Dear colleague,

The force constant with two chemical potentials assumes that no electron passes between the conduction and valence populations while the lattice moves. If the two exchange electrons slowly, the first correction is a damping and a phase offset of the oscillation, and the frequency moves at second order. Here is the derivation, with numbers for a model of your Bi mode.

**Where conservation enters**

Take a $q=0$ mode with coordinate $u$ and mass $M$; all extensive quantities are per cell. Population $i=c,v$ holds $Q_i$ electrons and instantly adopts a Fermi distribution $f$ with its own $\mu_i$ at a common, fixed temperature $T$. The levels $\varepsilon_\nu(u)$, with $\nu$ labelling band, wavevector and spin, have slopes $g_\nu=\langle\nu|\partial_uV_{\rm scf}|\nu\rangle$. I take the levels to be independent of the occupations. With $U(u)$ collecting the remaining energy, the free energy is

$$F=U+\sum_i\Big[\mu_iQ_i-k_BT\sum_{\nu\in i}\ln\big(1+e^{(\mu_i-\varepsilon_\nu)/k_BT}\big)\Big].$$

It is stationary in $\mu_i$, so $\partial_uF=U'+\sum f_\nu g_\nu$. This vanishes at $u=0$ before excitation, so occupation changes $\Delta f_\nu$ exert the displacive force $-\sum\Delta f_\nu\,g_\nu$.

Conservation enters when we set $dQ_i/du=\sum_{\nu\in i}f'_\nu\,(g_\nu-d\mu_i/du)=0$, where $f'=\partial f/\partial\varepsilon$. It gives

$$\frac{d\mu_i}{du}=\bar g_i=-\frac1{N_i}\sum_{\nu\in i}f'_\nu g_\nu,\qquad N_i=-\sum_{\nu\in i}f'_\nu .$$

Differentiating $\partial_uF$ once more yields the force constant

$$K=K_\mu+\sum_iN_i\bar g_i^2,$$

where $K_\mu=U''+\sum(f_\nu\,\partial_u^2\varepsilon_\nu+f'_\nu g_\nu^2)$ is its value at fixed chemical potentials. Both $F$ and $\mu_i$ are invariant under the crystal's symmetry operations. The force and the shifts $\bar g_i$ therefore vanish unless the mode is totally symmetric, as $A_{1g}$ is.

**Letting electrons cross**

Let $n$ count the electrons moved from $v$ to $c$, starting from the unexcited equilibrium. Then $\partial_nF=\mu_c-\mu_v$, whose derivatives with respect to $u$ and $n$ are

$$D=\bar g_c-\bar g_v,\qquad \frac1{N_r}=\frac1{N_c}+\frac1{N_v}.$$

I assume overlapping bands with $K$, $D$ and $N_r$ constant over the range of excitation, so that, up to a constant,

$$F=\tfrac12Ku^2+Dnu+\frac{n^2}{2N_r}.$$

Stability requires $\lambda=N_rD^2/K<1$. In place of conservation I assume a transfer rate proportional to the difference of the chemical potentials, $\dot n=-(N_r/\tau)(\mu_c-\mu_v)$, which defines the exchange time $\tau$. With no other damping,

$$M\ddot u=-Ku-Dn,\qquad \tau\dot n=-n-N_rDu .$$

For motion proportional to $e^{-i\Omega t}$, eliminating $n$ gives

$$K(\Omega)=K-\frac{N_rD^2}{1-i\Omega\tau}.$$

As $\Omega\tau\to\infty$ we recover $K$. At $\Omega=0$ we get

$$K(1-\lambda)=K_\mu+\frac{(N_c\bar g_c+N_v\bar g_v)^2}{N_c+N_v},$$

the result for a single chemical potential. A mode that is not totally symmetric has $D=0$ and receives no correction.

**The first correction**

Put $\omega_0^2=K/M$. Solutions proportional to $e^{st}$ obey

$$(s^2+\omega_0^2)(s+1/\tau)=\lambda\omega_0^2/\tau .$$

Write the roots as $-\Gamma$ and $-\gamma\pm i\omega$. Comparing coefficients gives

$$\Gamma+2\gamma=\frac1\tau,\qquad \omega^2+\gamma^2+2\gamma\Gamma=\omega_0^2,\qquad \Gamma(\omega^2+\gamma^2)=\frac{(1-\lambda)\omega_0^2}{\tau}.$$

For small $\eta=1/(\omega_0\tau)$, the third relation fixes $\Gamma$, the first then fixes $\gamma$, and the second fixes $\omega$. To leading order,

$$\Gamma=\frac{1-\lambda}{\tau},\qquad \gamma=\frac{\lambda}{2\tau},\qquad \frac{\omega-\omega_0}{\omega_0}=-\frac{\lambda(4-3\lambda)}{8}\,\eta^2 .$$

A sudden pulse sets $n=n_0$ with $u=\dot u=0$. With amplitudes and phase kept to first order in $\eta$, these initial conditions give

$$u(t)=u_0\left[e^{-\Gamma t}-e^{-\gamma t}\cos(\omega t+\varphi)\right],$$

$$u_0=-\frac{Dn_0}{K},\qquad \varphi=\frac{\Gamma-\gamma}{\omega_0}=\Big(1-\frac{3\lambda}{2}\Big)\eta .$$

**Its size at one percent excitation**

My model cell has two Bi atoms of mass 208.98 amu moving by $\pm u$, so $M$ is twice the atomic mass. I assume 10 valence electrons per cell, $\omega_0/2\pi=$ 3 THz, $N_c=$ 1 eV$^{-1}$, $N_v=$ 1 eV$^{-1}$, $D=$ −3 eV/Å and $\tau=$ 1 ps. The numbers below belong to this model and are not measured properties of Bi.

Exciting 1% of the electrons gives $n_0=$ 0.10. Then $K=$ 15.4 eV/Å$^2$, $u_0=$ 1.95 pm, $\lambda=$ 0.292 and $\eta=$ 0.0531. The oscillation decays in $1/\gamma=$ 6.84 ps, its baseline decays in $1/\Gamma=$ 1.41 ps, and the phase offset is 0.030 rad.

The frequency falls by 0.96 GHz, less than a thousandth of its value. A single chemical potential would instead lower it to $\omega_0\sqrt{1-\lambda}/2\pi=$ 2.52 THz. The table compares the leading terms with the roots of the cubic for three assumed exchange times.

The frequency drop $(\omega_0-\omega)/2\pi$ is also plotted over a wider range of $\tau$, at fixed $\lambda=$ 0.292 and $\omega_0/2\pi=$ 3 THz. For slow exchange the cubic follows the leading term, which falls as $1/\tau^2$. The two part as $\tau$ decreases toward $1/\omega_0=$ 0.053 ps, and for faster exchange the drop levels off at 480 GHz, the value for a single chemical potential.

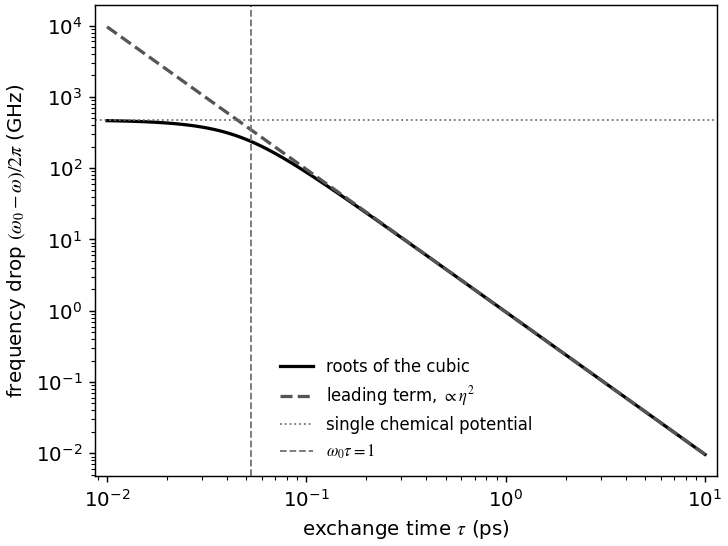

| $\tau$ (ps) | $\gamma$, leading (ps$^{-1}$) | $\gamma$, cubic (ps$^{-1}$) | $(\omega-\omega_0)/2\pi$, leading (GHz) | $(\omega-\omega_0)/2\pi$, cubic (GHz) |
|---|---|---|---|---|
| 0.2 | 0.731 | 0.705 | −24.1 | −23.6 |
| 1 | 0.146 | 0.146 | −0.964 | −0.963 |
| 5 | 0.0292 | 0.0292 | −0.0385 | −0.0385 |

Within the model, $n_0$ scales the displacement and leaves the rates and the phase unchanged. If the exchange is the only cause of both decays, as the model assumes, the two decay rates of your trace determine $\tau=1/(\Gamma+2\gamma)$ and, to leading order, $\lambda=2\gamma/(\Gamma+2\gamma)$. The phase $\varphi=(\Gamma-\gamma)/\omega_0$ then follows from the initial conditions $u=\dot u=0$ with no further parameter.